# Ionisation parameters from two substrate-current readings

I want the ionisation parameters of a model silicon n-channel MOSFET from $r=I_\mathrm{sub}/I_d$, the ratio of substrate to drain current magnitudes. The field rises towards the drain with characteristic length $l$ = 100 nm. My readings, made for this exercise and rounded, are:

| Reading | Peak field $E_m$ (MV/cm) | $r$ |
|---|---|---|
| a | 0.25 | 3.77 × 10⁻⁴ |
| b | 0.4 | 1.15 × 10⁻² |

I assume independent relative errors in $r$ with standard deviation $\sigma$ = 2 %.

## Forward model

I take the field magnitude as $E=E_m e^{x/l}$ for $-\infty<x\le0$. Electrons create $Ae^{-B/E}$ pairs per unit length, with $A$ and $B$ positive constants. Holes do not ionise, and all reach the substrate. Multiplication is taken as weak, so to first order the electron current is $I_d$ throughout. Substituting $v=B/E$, $dx=-l\,dv/v$, gives

$$r=\int_{-\infty}^0 Ae^{-B/E}\,dx=Al\int_u^\infty\frac{e^{-v}}{v}\,dv=Al\,\mathrm{E}_1(u),\qquad u=\frac{B}{E_m},$$

with $\mathrm{E}_1$ the exponential integral. I also need the logarithmic slope

$$g(u)=-\frac{d\ln \mathrm{E}_1}{d\ln u}=\frac{e^{-u}}{\mathrm{E}_1(u)}.$$

Setting $v=u+t$ gives

$$\frac1g=\int_0^\infty\frac{e^{-t}}{u+t}\,dt,$$

so $g$ increases with $u$.

## Inversion

Dividing the readings, taken at peak fields $E_a<E_b$, removes $Al$:

$$\frac{r_b}{r_a}=\frac{\mathrm{E}_1(B/E_b)}{\mathrm{E}_1(B/E_a)}.$$

The logarithmic derivative of the right side with respect to $B$ is $D=g_a-g_b$, where $g_i=g(B/E_i)$. Since $D>0$, a root is unique. Solving numerically and then using $A=r_b/[l\,\mathrm{E}_1(B/E_b)]$, I find the model's parameters:

**$B$ = 2.00 MV/cm, $A$ = 1.00 × 10⁶ cm⁻¹.**

Here $g_a$ = 8.91, $g_b$ = 5.87 and $D$ = 3.04.

## Error propagation

Linearising $\ln r$ at each reading gives

$$\epsilon_i\equiv\delta\ln r_i-g_i\,\delta\ln E_i=\delta\ln(Al)-g_i\,\delta\ln B.$$

A relative error in one field therefore weighs $g_i$ times as much as the same relative error in $r_i$. Solving the two equations,

$$\delta\ln B=\frac{\epsilon_b-\epsilon_a}{D},\qquad \delta\ln(Al)=\frac{g_a\epsilon_b-g_b\epsilon_a}{D}.$$

With the fields and $l$ held fixed, the independent errors add in quadrature:

$$\frac{\sigma_B}{B}=\frac{\sqrt2\,\sigma}{D},\qquad \frac{\sigma_A}{A}=\frac{\sigma\sqrt{g_a^2+g_b^2}}{D}.$$

These are 0.93 % for $B$ and 7.0 % for $A$. The covariance of $\ln A$ and $\ln B$ is $(g_a+g_b)\sigma^2/D^2$, giving a correlation coefficient of 0.98.

A common field calibration error, $\delta\ln E_i=s$, gives $\delta\ln B=s$ and leaves $Al$ unchanged. An error in $l$ at fixed peak fields gives $\delta\ln A=-\delta\ln l$ and leaves $B$ unchanged.

## Bias of the large-$B/E_m$ form

Inserting $1/(1+z)=1-z+z^2/(1+z)$, with $z=t/u$, into the integral for $1/g$ gives

$$r=\frac{AlE_m}{B}\,e^{-B/E_m}\left(1-\frac{E_m}{B}+\rho\right),\qquad 0<\rho<2\left(\frac{E_m}{B}\right)^2.$$

For $B\gg E_m$ the leading relative correction is thus $-E_m/B$. Replacing the bracket by 1 makes the inversion explicit:

$$B_0=\frac{\ln[r_bE_a/(r_aE_b)]}{1/E_a-1/E_b},\qquad A_0=\frac{r_bB_0}{lE_b}\,e^{B_0/E_b}.$$

I get $B_0$ = 1.97 MV/cm and $A_0$ = 7.69 × 10⁵ cm⁻¹, below $B$ and $A$ by 1.8 % and 23 %. Both shifts exceed the corresponding standard deviations, so I keep the values obtained with $\mathrm{E}_1$.

The curves for readings a and b cross at $B$ = 2.00 MV/cm with $\mathrm{E}_1$, but at $B_0$ = 1.97 MV/cm and a lower $A$ with the large-$B/E_m$ form. Each curve gives the $A$ that reproduces one reading at a trial value of $B$, with $l$ = 100 nm and the peak fields held fixed. The approximation lowers both curves, b more than a, so the crossing also slides down them, and $A_0$ ends up 23 % below $A$.

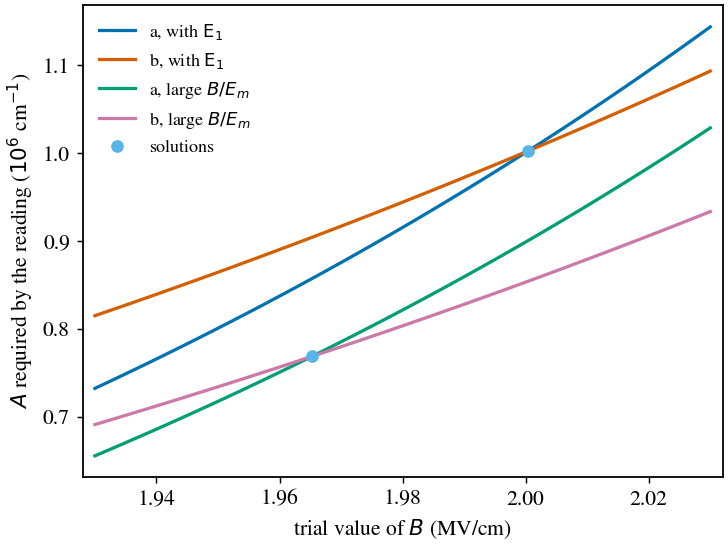

